# Compressibility sum rule and static screening in jellium

## Problem

I take three-dimensional, spin-unpolarised jellium at zero temperature: electrons of mass $m$ and mean density $n$ on a rigid, uniform, neutralising background. The density is $n=3/[4\pi(r_sa_0)^3]$, with the aluminium value $r_s$ = 2.07 given.

I work in SI units and abbreviate $g=e^2/4\pi\varepsilon_0$, so the Coulomb interaction has the Fourier transform $v_q=4\pi g/q^2$. The constants are $g$ = 1.440 eV nm, $\hbar^2/m$ = 0.07620 eV nm² and $a_0=\hbar^2/mg$ = 0.05292 nm.

For the numbers I assume a model in which the energy of the uniform gas is the sum of its kinetic and exchange energies, with the correlation energy set to zero. All numerical results belong to this model.

1. Relate the long-wavelength limit of the static proper density response, and of the dielectric function, to the compressibility $K$.
2. Express $K_0/K$ through the exchange-correlation energy, where $K_0$ is the compressibility of the non-interacting gas, and evaluate it for exchange.
3. Find $dn/d\mu$, the bulk modulus $1/K$ and the screening wave number, with and without exchange.
4. A static external potential energy $U_0\cos qz$ acts on the electrons, with $U_0$ = 1 eV and $q/k_F$ = 0.1, where $k_F$ is the Fermi wave number. Find the amplitudes of the screened potential energy and of the induced density.

## Solution

### Conventions

Every $U$ is a potential energy of an electron. I work to first order in the perturbation, set the frequency to zero first, and let $q\to0$ afterwards.

An induced density $\delta n_q$ adds the Hartree term $v_q\,\delta n_q$ to the external potential. The proper response $\tilde\chi$ is the response to their sum:

$$U^{\rm tot}_q=U^{\rm ext}_q+v_q\,\delta n_q,\qquad \delta n_q=\tilde\chi(q,0)\,U^{\rm tot}_q .$$

I define the dielectric function by $U^{\rm tot}_q=U^{\rm ext}_q/\epsilon(q,0)$. Eliminating $\delta n_q$ gives

$$\epsilon(q,0)=1-v_q\,\tilde\chi(q,0). \tag{1}$$

### 1. The sum rule

By the Hohenberg–Kohn theorem, a non-degenerate ground state has the density that minimises

$$E[n]=F[n]+E_H[n]+\int U^{\rm ext}(\mathbf r)\,n(\mathbf r)\,d^3r$$

at fixed electron number. Here $E_H$ is the electrostatic energy of the net charge, background included. The remainder $F=T_s+E_{xc}$ is the non-interacting kinetic energy plus the exchange-correlation energy. The minimum satisfies

$$\frac{\delta F}{\delta n(\mathbf r)}+U^{\rm tot}(\mathbf r)=\text{const}.$$

I linearise this about the uniform state and write $F_2(q)$ for the Fourier transform of the second functional derivative of $F$. The constant has no component at $q\neq0$, so

$$F_2(q)\,\delta n_q+U^{\rm tot}_q=0,\qquad \tilde\chi(q,0)=-\frac1{F_2(q)}. \tag{2}$$

Let $f(n)$ be the energy per volume of the neutral uniform gas, with $f''\neq0$. My premise is that $E_H$ contains the whole long-range part of the energy, in the sense that $F\to\int f(n(\mathbf r))\,d^3r$ for slowly varying densities. The second-order term of this integral is $\tfrac12f''\int\delta n^2\,d^3r$, so $F_2(q)\to f''(n)$ as $q\to0$.

Next I connect $f''$ to thermodynamics, compressing the background together with the electrons so that the gas stays neutral. For $N$ electrons in a volume $V$ the energy is $Vf(N/V)$. The chemical potential is then $\mu=f'$ and the pressure is $P=nf'-f$, which gives

$$\frac1K\equiv n\frac{dP}{dn}=n^2f''=n^2\frac{d\mu}{dn}. \tag{3}$$

Equations (2) and (3) combine into the compressibility sum rule,

$$\boxed{\lim_{q\to0}\tilde\chi(q,0)=-\frac{dn}{d\mu}=-n^2K.} \tag{4}$$

With this limit inserted in (1), the long-wavelength dielectric function is

$$\epsilon(q,0)\simeq1+v_q\,n^2K=1+\frac{k_s^2}{q^2},\qquad k_s^2=4\pi g\,n^2K, \tag{5}$$

which defines the screening wave number $k_s$.

### 2. The compressibility ratio

**Kinetic part.** With $k_F=(3\pi^2n)^{1/3}$ and $E_F=\hbar^2k_F^2/2m$, the kinetic energy per volume is $f_0=\tfrac35nE_F$. Hence $f_0'=E_F$, and (3) gives

$$n^2K_0=\frac{dn}{dE_F}=\frac{3n}{2E_F}=\frac{mk_F}{\pi^2\hbar^2}\equiv N(0),$$

the density of states per volume at the Fermi level, both spins included.

I can check (4) for this part directly. First-order perturbation theory for plane waves of energy $E_k=\hbar^2k^2/2m$ gives the non-interacting response as a principal-value integral,

$$\chi_0(q,0)=4\,\mathcal P\!\int_{k<k_F}\frac{d^3k}{(2\pi)^3}\,\frac1{E_k-E_{|\mathbf k+\mathbf q|}}=-N(0)\,L(x),\qquad x=\frac q{2k_F}.$$

The factor 4 counts two spins and the two equal terms of the perturbed density. After the angular integration, with $y=k/k_F$, I obtain the Lindhard function

$$L(x)=\frac1{2x}\int_0^1y\ln\left|\frac{x+y}{x-y}\right|dy=\frac12+\frac{1-x^2}{4x}\ln\left|\frac{1+x}{1-x}\right|. \tag{6}$$

Since $L\to1$ as $x\to0$, I find $\chi_0\to-N(0)=-n^2K_0$, as (4) requires.

**Interacting gas.** I write $f=f_0+ne_{xc}$, where $e_{xc}$ is the exchange-correlation energy per electron. Dividing $f''$ by $f_0''=1/N(0)$ gives

$$\frac{K_0}K=1+N(0)\,\frac{d^2(ne_{xc})}{dn^2}. \tag{7}$$

**Exchange.** In the Fock energy of the filled Fermi sphere, the factor $\tfrac12$ for pairs cancels the sum over two spins:

$$ne_x=-\int_{k,k'<k_F}\frac{d^3k\,d^3k'}{(2\pi)^6}\,\frac{4\pi g}{|\mathbf k-\mathbf k'|^2}=-\frac{gk_F^4}{2\pi^3}\int_0^1\!\!\int_0^1xy\ln\left|\frac{x+y}{x-y}\right|dy\,dx .$$

By (6) the double integral is $\int_0^12x^2L(x)\,dx$. The constant term of $L$ contributes $\tfrac13$, and the logarithmic term, integrated by parts, contributes $\tfrac16$. Therefore

$$ne_x=-\frac{gk_F^4}{4\pi^3}\propto n^{4/3},\qquad f_x\equiv\frac{d^2(ne_x)}{dn^2}=\frac49\,\frac{e_x}n=-\frac{\pi g}{k_F^2}.$$

The product $N(0)f_x$ equals $-1/(\pi k_Fa_0)$. The definition of $r_s$ gives $k_Fa_0=1/(\alpha r_s)$ with $\alpha=(4/9\pi)^{1/3}$ = 0.521, so (7) becomes

$$\boxed{\frac{K_0}K=1-\lambda,\qquad\lambda=\frac{\alpha r_s}\pi .} \tag{8}$$

### 3. Numbers at the given density

The uniform gas has

- $n$ = 181.6 nm⁻³,
- $k_F$ = 17.52 nm⁻¹,
- $E_F$ = 11.70 eV,
- $N(0)$ = 23.30 eV⁻¹ nm⁻³.

The kinetic contribution to $d\mu/dn$ is $1/N(0)$ = 42.93 meV nm³, and exchange adds $f_x$ = −14.74 meV nm³. Their sum is 28.19 meV nm³.

Equation (8) gives $\lambda$ = 0.343. Because $\lambda<1$, the curvature $f''$ is positive and $k_s$ is real.

I obtain the bulk modulus from $1/K=n^2\,d\mu/dn$, using 1 eV nm⁻³ = 0.1602 GPa, and $k_s$ from (5).

| Quantity | Without exchange | With exchange |
|---|---|---|
| $K_0/K$ | 1 | 0.657 |
| $dn/d\mu=n^2K$ (eV⁻¹ nm⁻³) | 23.3 | 35.5 |
| $1/K$ (GPa) | 227 | 149 |
| $k_s$ (nm⁻¹) | 20.5 | 25.3 |

Exchange raises the compressibility by the factor $1/(1-\lambda)$ = 1.52. Through the sum rule it raises $k_s$ by the square root of that factor, 1.23.

### 4. Response to the cosine potential

The wave number is $q$ = 1.752 nm⁻¹, for which $v_q$ = 5.895 eV nm³. I approximate $\tilde\chi(q,0)$ by its limit (4). The screened potential energy and the induced density are both proportional to $\cos qz$, with amplitudes

$$U^{\rm tot}=\frac{U_0}\epsilon,\qquad \delta n=-n^2K\,\frac{U_0}\epsilon=-\frac{U_0}{v_q}\left(1-\frac1\epsilon\right). \tag{9}$$

| Quantity | Without exchange | With exchange |
|---|---|---|
| $\epsilon(q,0)$ | 138.3 | 210.1 |
| $U^{\rm tot}$ (meV) | 7.23 | 4.76 |
| $\delta n$ (nm⁻³) | −0.1684 | −0.1688 |

The negative sign of $\delta n$ means that electrons leave the maxima of the applied potential energy. With exchange, $|\delta n|/n$ is 0.093 %, consistent with the linearisation.

To measure the effect of the finite $q$ in the kinetic term, I keep the full Lindhard function and assume that the exchange kernel stays at its long-wavelength value $f_x$. Then $F_2=-1/\chi_0+f_x$, and (1) and (2) give

$$\epsilon(q,0)=1+\frac{v_qN(0)}{1/L(x)-\lambda}.$$

At $x$ = 0.050 this is 209.9, which lies 0.13 % below the value from the sum rule.

Finally, (5) and (9) show where the compressibility enters. As $q\to0$, the induced density tends to $-U_0/v_q$, which is independent of $K$, while the screened potential tends to $U_0/(v_qn^2K)$, which is proportional to $1/K$. At the given wave number, exchange accordingly increases $|\delta n|$ by just 0.25 %, but multiplies $U^{\rm tot}$ by 0.658, within one percent of $K_0/K$ = 0.657.

The plot below shows the factors by which exchange multiplies $\delta n$ and $U^{\rm tot}$ as functions of $q/k_F$ at $r_s$ = 2.07, both from the sum-rule limit (4) and from the full Lindhard function with the constant kernel $f_x$. As $q\to0$ the two treatments agree: the factor for $\delta n$ tends to 1 and that for $U^{\rm tot}$ to $K_0/K$. At larger $q$ the screening is less complete, so exchange changes the induced density more and the screened potential less.

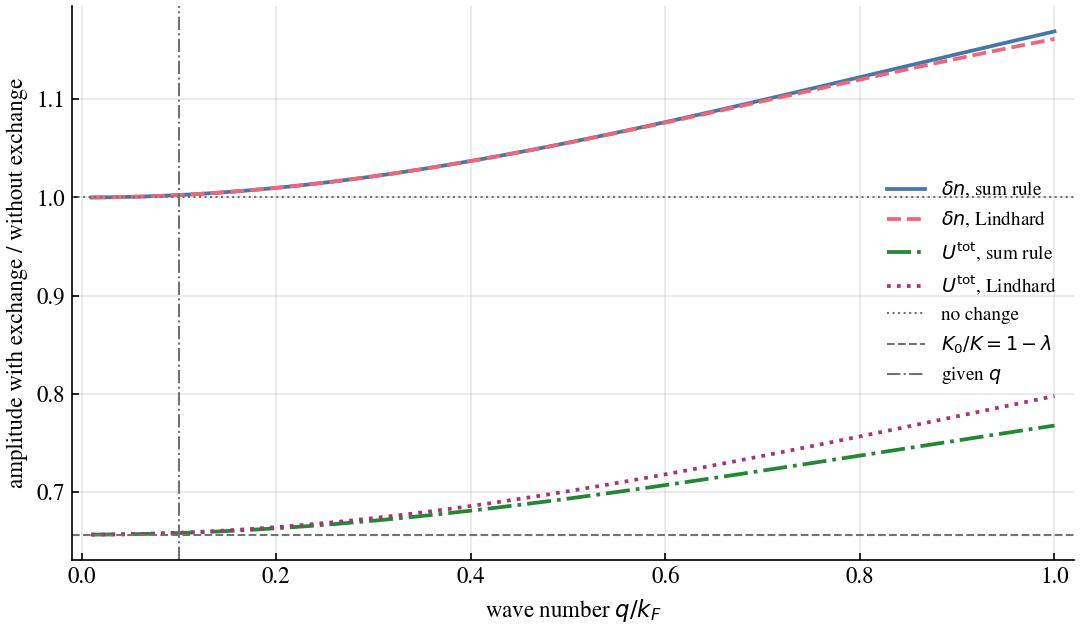

